**Conventions for all comments.** Phasors are rms amplitudes in a small bandwidth $\Delta f$ with time factor $e^{j\omega t}$. Noise is classical: a resistor $R$ at temperature $T$ has $\overline{|e|^2}=4kTR\,\Delta f$. A linear noisy two-port is replaced by its noiseless copy with a series noise voltage $e$ and a shunt noise current $i$ at the input. Their correlations are written

$$\overline{|e|^2}=4kT_0R_n\Delta f,\qquad \overline{|i|^2}=4kT_0g_n\Delta f,\qquad \overline{i\,e^*}=4kT_0\kappa\,\Delta f,$$

with $T_0$ = 290 K, $R_n>0$ and a dimensionless complex number $\kappa=\kappa'+j\kappa''$. A source of admittance $Y_s=G_s+jB_s$, $G_s>0$, has noise independent of $e$ and $i$. The noise temperature $T_e$ is defined by $4kT_eG_s\Delta f=\overline{|i+Y_se|^2}$, and the noise factor is $F=1+T_e/T_0$. Further, $t=T_{min}/T_0$ and $N=R_nG_{opt}$.

## Comment 1, at the line "$T_e=T_{min}+T_0R_n|Y_s-Y_{opt}|^2/G_s$"

**Problem 1.** Four real numbers describe the correlations: $R_n$, $g_n$, $\kappa'$, $\kappa''$. Four others describe the noise temperature: $T_{min}$, $R_n$, $G_{opt}$, $B_{opt}$. Translate one set into the other, and show why $G_{opt}$ is real.

**Solution.** Expanding the square gives

$$\frac{T_e}{T_0}G_s=g_n+R_n(G_s^2+B_s^2)+2\kappa'G_s+2\kappa''B_s .$$

Set $B_{opt}=-\kappa''/R_n$ and $G_{opt}^2=g_n/R_n-\kappa''^2/R_n^2$. Completing both squares turns the right side into

$$R_n(G_s-G_{opt})^2+R_n(B_s-B_{opt})^2+2(R_nG_{opt}+\kappa')G_s .$$

Division by $G_s$ gives the quoted line with $t=2(N+\kappa')$. Its second term is nonnegative for $G_s>0$ and vanishes at $Y_s=Y_{opt}$ if $G_{opt}>0$, so $T_{min}$ is the minimum.

The root is real because of the Cauchy–Schwarz inequality $|\kappa|^2\le R_ng_n$. It gives $G_{opt}^2\ge\kappa'^2/R_n^2\ge0$. The case $G_{opt}>0$ is assumed from here on. The inverse translation is

$$g_n=R_n|Y_{opt}|^2,\qquad \kappa=\frac t2-R_nY_{opt}.$$

The real part of the correlation is therefore fixed by the difference between $t/2$ and $N$.

## Comment 2, at the line "the correlation matrix is positive semidefinite, hence $T_{min}\le4T_0R_nG_{opt}$"

**Problem 2.** Every passive source must see $T_e\ge0$. Show that this demand gives $T_{min}\ge0$ and no upper bound. Then find the combination of $e$ and $i$ that gives the upper bound, and decide whether the two bounds together suffice for semidefiniteness.

**Solution.** In the line of Comment 1, the second term is nonnegative for $G_s>0$ and zero at $Y_{opt}$. Hence $T_e\ge0$ for all passive sources if and only if $T_{min}\ge0$. No size of $T_{min}$, however large, conflicts with this demand.

Semidefiniteness asks for more. The mean square of $i+Ye$ cannot be negative for any complex number $Y=G+jB$, including those with $G<0$. No source with such an admittance has to exist, since $i+Ye$ is a linear combination of two signals. The algebra of Comment 1 holds for every $Y$, so

$$Q(Y)=\frac{\overline{|i+Ye|^2}}{4kT_0\Delta f}=tG+R_n|Y-Y_{opt}|^2\ge0 .$$

Choose $Y=-Y_{opt}^*$. Then $G=-G_{opt}$ and $|Y-Y_{opt}|=2G_{opt}$, so

$$Q(-Y_{opt}^*)=G_{opt}\,(4R_nG_{opt}-t)\ge0\quad\Longrightarrow\quad T_{min}\le4T_0R_nG_{opt}.$$

For sufficiency, order the signals as $(e,i)$ and take the determinant of the normalised matrix:

$$\det\begin{pmatrix}R_n&\kappa^*\\ \kappa&g_n\end{pmatrix}=R_n^2|Y_{opt}|^2-\left|\frac t2-R_nY_{opt}\right|^2=\frac{t\,(4N-t)}4 .$$

The diagonal entries are nonnegative. A Hermitian 2 × 2 matrix with nonnegative diagonal entries is positive semidefinite if and only if its determinant is nonnegative. With $N>0$ this means

$$\boxed{\,0\le T_{min}\le4T_0R_nG_{opt}\,}$$

The two bounds are thus necessary and sufficient. At the upper equality $Q(-Y_{opt}^*)=0$, so $i=Y_{opt}^*e$: the two noise signals are fully correlated.

## Comment 3, at the line "read $R_n$ and $\Gamma_{opt}$ from the table"

**Problem 3.** A table gives $r_n=R_n/Z_0$ and the optimum source reflection coefficient $\Gamma_{opt}$. Express $N$ through them. Then show that a lossless line of characteristic impedance $Z_0$ in front of the input changes $R_n$ but leaves $N$ and $T_{min}$ alone.

**Solution.** With $Y=(1-\Gamma)/[Z_0(1+\Gamma)]$ the conductance is $G=(1-|\Gamma|^2)/(Z_0|1+\Gamma|^2)$. Hence

$$N=r_n\,\frac{1-|\Gamma_{opt}|^2}{|1+\Gamma_{opt}|^2}.$$

The difference of two admittances is

$$Y_s-Y_{opt}=\frac{2(\Gamma_{opt}-\Gamma_s)}{Z_0(1+\Gamma_s)(1+\Gamma_{opt})},$$

and the noise temperature becomes

$$T_e=T_{min}+4T_0N\,\frac{|\Gamma_s-\Gamma_{opt}|^2}{(1-|\Gamma_s|^2)(1-|\Gamma_{opt}|^2)} .$$

A lossless line of electrical length $\theta$ adds no noise and preserves available power. The device then sees $\Gamma_se^{-2j\theta}$ in place of $\Gamma_s$. Since $|\Gamma_se^{-2j\theta}-\Gamma_{opt}|=|\Gamma_s-\Gamma_{opt}e^{2j\theta}|$ and the moduli in the denominator stay the same, the formula keeps its form with $\Gamma_{opt}$ replaced by $\Gamma_{opt}e^{2j\theta}$. The coefficients $T_{min}$ and $N$ are unchanged. The noise resistance becomes

$$R_n(\theta)=Z_0N\,\frac{|1+\Gamma_{opt}e^{2j\theta}|^2}{1-|\Gamma_{opt}|^2},$$

which depends on the reference plane when $\Gamma_{opt}\ne0$.

For $T_{min}>0$ define the plane-independent ratio $q=4T_0N/T_{min}$. Comment 2 says $q\ge1$. For a source matched to $Z_0$, that is $\Gamma_s=0$,

$$T_e(0)=T_{min}\left(1+q\,\frac{|\Gamma_{opt}|^2}{1-|\Gamma_{opt}|^2}\right)\ge\frac{T_{min}}{1-|\Gamma_{opt}|^2}.$$

The bound is therefore a least penalty for noise mismatch.

## Comment 4, at the line "refer the drain noise to the gate"

**Problem 4.** In the Pospieszalski model of the intrinsic field-effect transistor, the gate–source branch is $r_{gs}$ in series with $C_{gs}$. The voltage $v_C$ across $C_{gs}$ drives the drain current $g_mv_C$. The resistor $r_{gs}$ has temperature $T_g$, the output conductance $g_{ds}$ has temperature $T_d$, and their noises are independent. There is no gate–drain capacitance. Find $T_e$ for a source impedance $Z_s=R_s+jX_s$.

**Solution.** Short the output. Every noise contribution then appears as a short-circuit drain current and is divided by the same transfer factor, so the load plays no part in $T_e$.

A voltage $e_s$ in series with $Z_s$ produces

$$v_C=\frac{e_s}{1+j\omega C_{gs}(r_{gs}+Z_s)} .$$

The noise voltage of $r_{gs}$ lies in the same loop and counts fully as a source voltage. The drain noise current $i_d$, with $\overline{|i_d|^2}=4kT_dg_{ds}\Delta f$, equals the effect of the source voltage

$$e_d=\frac{i_d}{g_m}\left[1+j\omega C_{gs}(r_{gs}+Z_s)\right]=\frac{j\omega C_{gs}}{g_m}\,i_d\left[r_{gs}+Z_s-\frac{j}{\omega C_{gs}}\right].$$

Adding mean squares and dividing by $4kR_s\Delta f$ gives

$$T_e=\frac{T_gr_{gs}+a\left[(R_s+r_{gs})^2+\left(X_s-\frac1{\omega C_{gs}}\right)^2\right]}{R_s},\qquad a=T_dg_{ds}\left(\frac{\omega C_{gs}}{g_m}\right)^2 .$$

The part of $e_d$ that does not contain $Z_s$ is a series voltage, and the factor multiplying $Z_s$ is a shunt current. One drain source thus feeds both $e$ and $i$. Their correlation has the real part $\kappa'=a\,r_{gs}/T_0$.

## Comment 5, at the line "the ratio lies between 1 and 2"

**Problem 5.** For $r_{gs}>0$, $a>0$ and $T_g\ge0$, derive $q=2/(1+r_{gs}/R_{opt})$. Express $q$ through temperatures alone. Which of the limits 1 and 2 belongs to every two-port, and which to the model?

**Solution.** Define $R_{opt}>0$ by $R_{opt}^2=r_{gs}^2+T_gr_{gs}/a$, and set $X_{opt}=1/(\omega C_{gs})$. Completing the square in $R_s$ gives

$$T_e=2a(R_{opt}+r_{gs})+\frac a{R_s}\left[(R_s-R_{opt})^2+(X_s-X_{opt})^2\right].$$

Hence $T_{min}=2a(R_{opt}+r_{gs})$. To identify $a$, rewrite the admittance form of Comment 1 with $Z=1/Y$:

$$\frac{R_n|Y_s-Y_{opt}|^2}{G_s}=\frac{R_n|Y_{opt}|^2\,|Z_s-Z_{opt}|^2}{R_s}.$$

So $a=T_0R_n|Y_{opt}|^2$. Because $G_{opt}=R_{opt}|Y_{opt}|^2$, it follows that $T_0N=aR_{opt}$ and

$$\boxed{\,q=\frac{4T_0R_nG_{opt}}{T_{min}}=\frac{2}{1+r_{gs}/R_{opt}}\,}$$

The definition of $R_{opt}$ gives $R_{opt}\ge r_{gs}$, and therefore $1\le q<2$.

For the temperature form, write $a(R_{opt}-r_{gs})(R_{opt}+r_{gs})=T_gr_{gs}$ and insert $T_{min}$. This yields $R_{opt}/r_{gs}=1+2T_g/T_{min}$, and so

$$q=1+\frac{T_g}{T_g+T_{min}} .$$

The drain temperature, the transconductance and the frequency enter $q$ through $T_{min}$. With fixed elements and $T_g>0$, $a$ grows as $\omega^2$ and $r_{gs}/R_{opt}$ grows with it. The ratio falls from 2 for $\omega\to0$ to 1 for $\omega\to\infty$.

The lower limit is the bound of Comment 2. It is reached at $T_g=0$, where $Z_{opt}=r_{gs}+j/(\omega C_{gs})$ is the complex conjugate of the input impedance. Noise match and power match then coincide.

The upper limit belongs to the model. Comment 1 gives

$$\kappa'=\frac t2-N=\frac t4\,(2-q),$$

so $q<2$ says that the real part of $\overline{i\,e^*}$ is positive. The model has $\kappa'=a\,r_{gs}/T_0>0$. A two-port with $\kappa'<0$ has $q>2$, and by Comment 2 its correlation matrix is semidefinite for every $t$ with $0<t<2N$.

## Comment 6, at the line "add the gate resistance"

**Problem 6.** A resistor $R_g$ at temperature $T_a$ is placed in series with the gate. Does $q$ leave the interval?

**Solution.** The loop of Comment 4 gains the resistance $R_g$ and an independent noise voltage. Its noise temperature is

$$T_e=\frac{T_gr_{gs}+T_aR_g+a\left[(R_s+r_{gs}+R_g)^2+\left(X_s-X_{opt}\right)^2\right]}{R_s}.$$

This is the old form with

$$r'=r_{gs}+R_g,\qquad T'=\frac{T_gr_{gs}+T_aR_g}{r_{gs}+R_g}.$$

All steps of Comment 5 carry over, so $q=1+T'/(T'+T_{min})$ with the new $T_{min}$, and $1\le q<2$ still holds. A fit to $q$ returns the weighted temperature $T'$ of the whole series resistance.

## Comment 7, at the table line for a pHEMT

**Problem 7.** A model transistor of the GaAs pHEMT kind has a made-up data-sheet line at 12 GHz: minimum noise figure 0.4 dB and $\Gamma_{opt}$ of modulus 0.55 and angle 120°, with $Z_0$ = 50 Ω. Three versions of the line differ in $r_n$: A has 0.05, B has 0.02, C has 0.07. Test each version. For A, find the elements of the model, assuming that the reference plane lies at the intrinsic gate. Then find what a rounding of $r_n$ by up to 0.005 does to $T_g$.

**Solution.** The noise figure gives $t=F_{min}-1$ = 0.0965, or $T_{min}$ = 28.0 K. The reflection coefficient gives $Z_0G_{opt}$ = 0.927. With $q=4r_nZ_0G_{opt}/t$:

| Version | $r_n$ | $q$ | Verdict |
|---|---|---|---|
| A | 0.05 | 1.92 | allowed, inside the model's interval |
| B | 0.02 | 0.769 | impossible: the correlation matrix has a negative eigenvalue |
| C | 0.07 | 2.69 | allowed, outside the model's interval |

The same test can be stated as a floor for the noise resistance. For the given $F_{min}$ and $\Gamma_{opt}$,

$$r_n\ge\frac{t}{4Z_0G_{opt}},$$

which is 0.0260. The model demands in addition that $r_n$ stay below twice this floor, 0.0520.

**Elements for version A.** From $Z_{opt}=Z_0(1+\Gamma_{opt})/(1-\Gamma_{opt})$ one finds $R_{opt}$ = 18.8 Ω and $X_{opt}$ = 25.7 Ω. The formulas of Comment 5, solved for the elements, read

$$r_{gs}=R_{opt}\left(\frac2q-1\right),\qquad C_{gs}=\frac1{\omega X_{opt}},\qquad T_g=T_{min}\,\frac{q-1}{2-q}.$$

They give $r_{gs}$ = 0.769 Ω, $C_{gs}$ = 0.516 pF and $T_g$ = 328 K. The first two depend on the assumed reference plane. The value of $T_g$ follows from $q$ and $T_{min}$, so by Comment 3 a lossless line of characteristic impedance $Z_0$ would not change it.

**Rounding.** The denominator $2-q$ makes $T_g$ sensitive to $r_n$:

$$\frac{dT_g}{dq}=\frac{T_{min}}{(2-q)^2}.$$

At the lower end, $r_n$ = 0.0450, the formula gives $T_g$ = 75.4 K. At the upper end, $r_n$ = 0.0550, the ratio is $q$ = 2.11. It exceeds 2, and no nonnegative $T_g$ fits. Between the two ends $T_g$ grows without limit as $q$ approaches 2 from below. The whole rounding interval satisfies the physical bound, yet it does not fix the gate temperature.

The curve crosses the lower end of the rounding interval but flattens below the model limit $q=2$ and never reaches the upper end, so near the limit a small change of $r_n$ means a large change of $T_g$. Plotted is the $r_n$ that the model requires for each $T_g$, with the minimum noise figure held at 0.4 dB and $\Gamma_{opt}$ at modulus 0.55 and angle 120°.

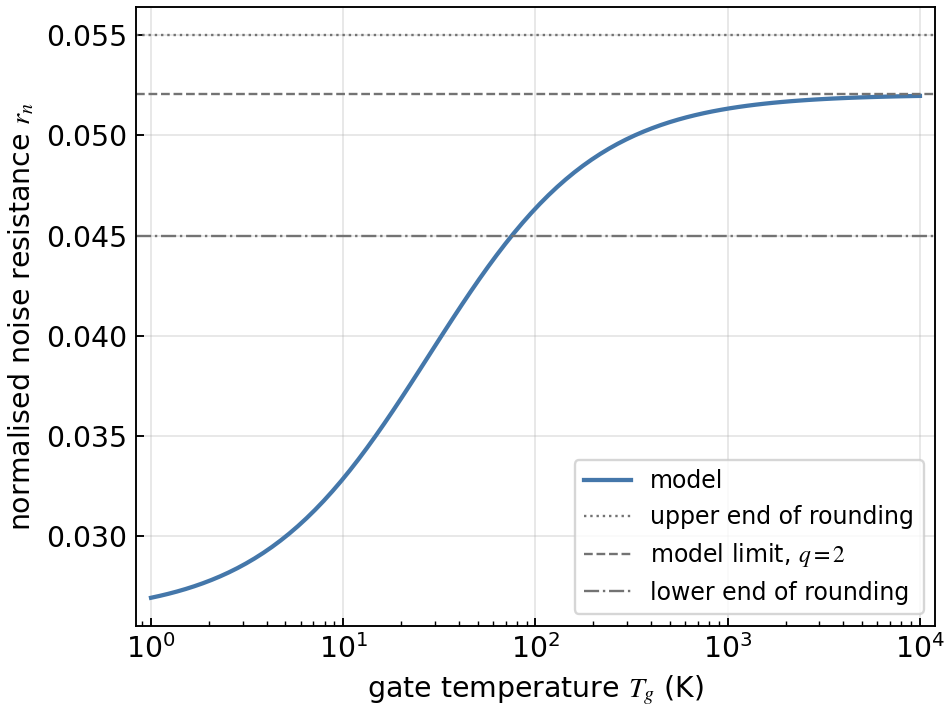

**Mismatch penalty.** With a source of 50 Ω, version A has $T_e$ = 51.3 K. For the same $T_{min}$ and $\Gamma_{opt}$, the physical bound permits no value below $T_{min}/(1-|\Gamma_{opt}|^2)$ = 40.1 K, whatever the value of $r_n$.